SOLUTION KEY: Sample cost of plain Monte Carlo for SRAM read failure

QUESTION

A circuit simulator draws random threshold-voltage deviations for the six transistors of an SRAM cell and returns the read margin M for one stored state. The runs are independent. In the model, M is Gaussian with mean μ and standard deviation σ, and the cell fails when M < 0. The base case has z = μ/σ = 4. The failure probability p is to be estimated with a relative standard error ε = 10 percent.

Find the number of runs n for the base case. Then predict the sign and size of the response to each change below, first by reasoning and then by calculation. Each change starts from the base case.

(a) The error target is tightened to 5 percent.
(b) The mean margin is raised to 5 σ, with σ fixed.
(c) The channel areas of all six transistors are raised by 10 percent.
(d) A run tests both stored states and counts as a failure if either one fails.
(e) A series of 100000 runs shows no failure. It is extended tenfold, still without a failure. How does the 95 percent upper confidence bound on p respond?

BASE CASE [6 marks]

Let k be the number of failures in n runs, and let the estimate be p̂ = k/n. One run contributes 1 with probability p and 0 otherwise, so its variance is p − p² = p(1 − p). For independent runs the variances add, and p̂ has variance p(1 − p)/n. Dividing the standard deviation by p gives

ε = √[(1 − p)/(n p)], hence n = (1 − p)/(p ε²).   (1)

The run count is this value rounded up to a whole number; the ratios below use the unrounded value.

With φ(x) = exp(−x²/2)/√(2π), the Gaussian tail is

p = Q(z) = ∫ φ(t) dt from z to ∞ = ½ erfc(z/√2).

For z = 4 this gives p = 3.167 × 10⁻⁵ and n = 3.157 × 10⁶. The expected number of failures is n p = (1 − p)/ε² = 99.997. The cost is therefore the time needed to collect this many failures.

A tool for changes of z [4 marks]

Integration by parts gives

Q(x) = φ(x)/x − ∫ φ(t)/t² dt from x to ∞.

The last integral is positive and smaller than Q(x)/x². Therefore

x < φ(x)/Q(x) < x + 1/x for x > 0.

Since d ln Q/dx = −φ/Q, integration from z to a larger z′ gives, with D = (z′² − z²)/2,

exp(D) < p/p′ < (z′/z) exp(D).

By (1), n′/n = (p/p′)(1 − p′)/(1 − p) at fixed ε. As 0 < p′ < p, the second factor lies between 1 and 1/(1 − p), so

exp(D) < n′/n < (z′/z) exp(D)/(1 − p).   (2)

(a) TIGHTER ERROR TARGET [2 marks]

Reasoning: The cell is unchanged, so failures arrive at the same rate. The required number of failures grows as 1/ε². Halving ε raises the cost by a factor of 4.

Calculation: n′ = (1 − p)/(p ε′²) = 1.263 × 10⁷, and n′/n = 4.00.

(b) LARGER MEAN MARGIN [3 marks]

Reasoning: Failures become rarer, so more runs are needed to collect them. The cost rises. Here D = 4.5, and (2) places the factor between 90.02 and 112.5. One added σ of margin thus costs far more than the halved error of part (a).

Calculation: p′ = 2.867 × 10⁻⁷, n′ = 3.489 × 10⁸, and n′/n = 110.5, inside the predicted interval.

Both curves steepen with z on the logarithmic scale, while the vertical distance between them stays the same. They show the run count n from (1) against z, each at a fixed error target, ε = 10 percent for the lower curve and 5 percent for the upper. The step along the lower curve from z = 4 to z = 5 is much higher than the step from one curve to the other.

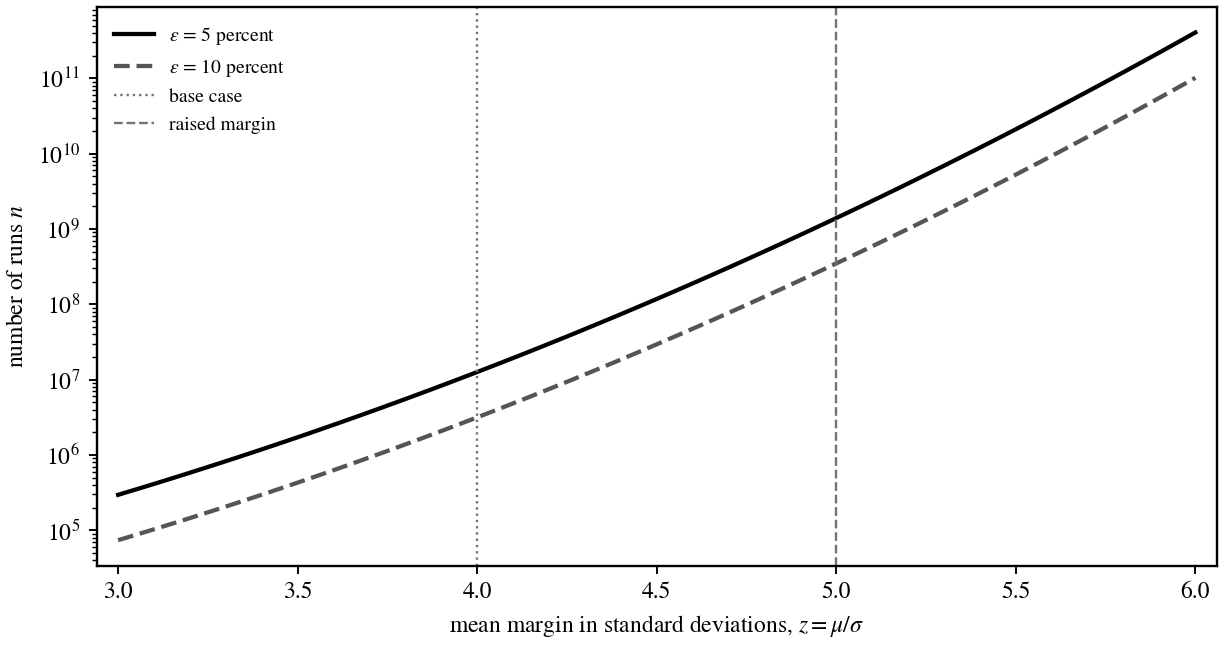

(c) LARGER TRANSISTORS [4 marks]

Premises: Each threshold deviation follows Pelgrom's law, with standard deviation proportional to 1/√(channel area). The deviations are independent, and M depends linearly on them. The mean μ and the linear coefficients stay fixed.

Reasoning: All threshold deviations shrink by the same factor, so σ shrinks by that factor too. With a the ratio of new to old area, z′ = z√a. The cell fails less often, and its failure probability therefore costs more runs to estimate. The exponent in (2) is

D = z²(a − 1)/2 = 0.800.

The factor z² magnifies the small change in area: n must rise by a factor between 2.226 and 2.334.

Calculation: z′ = 4.195, p′ = 1.363 × 10⁻⁵, n′ = 7.337 × 10⁶, and n′/n = 2.324. An area increase of 10 percent more than doubles the cost.

(d) BOTH STORED STATES COUNT [3 marks]

Premises: The two margins are assumed independent, and each has z = 4. One run evaluates both.

Reasoning: There are two ways to fail, and a simultaneous failure is counted once. Failures arrive almost twice as often, so the cost falls to nearly half.

Calculation: The cell survives with probability (1 − p)², hence p′ = 1 − (1 − p)² = p(2 − p). Inserting this in (1) gives

n′/n = (1 − p)/(2 − p) = ½ − p/[2(2 − p)].

The ratio lies slightly below one half. Numerically, p′ = 6.334 × 10⁻⁵, n′ = 1.579 × 10⁶, and n′/n = 0.499992.

(e) NO FAILURE OBSERVED [5 marks]

Reasoning: With k = 0 the estimate is p̂ = 0, and putting p̂ for p in the relative error gives a division by zero. The result must be stated as an upper bound. A failure-free series of N runs has probability (1 − p)^N. With α = 1 − C and confidence level C = 95 percent, the bound p_U is the value at which this probability equals α:

p_U = 1 − α^(1/N).

Since 1 − exp(−y) < y for y > 0,

p_U < −ln α / N = 2.996/N < 3/N.

The bound 3/N falls as 1/N, so a tenfold series should lower the upper limit by a factor close to 10.

Calculation: For N = 100000, p_U = 2.996 × 10⁻⁵. For the tenfold series, p_U′ = 2.996 × 10⁻⁶. The ratio p_U/p_U′ is 9.99987.

The first series already bears on the base model. Its bound lies below p = 3.167 × 10⁻⁵, and a cell with that p would give a failure-free series of this length with a probability of 4.21 percent. The hypothesis z = 4 is therefore rejected at the stated confidence level.

The two responses to a tenfold run count differ: the failure-free bound falls by nearly 10, whereas by (1) the relative standard error at fixed p falls by √10 = 3.16.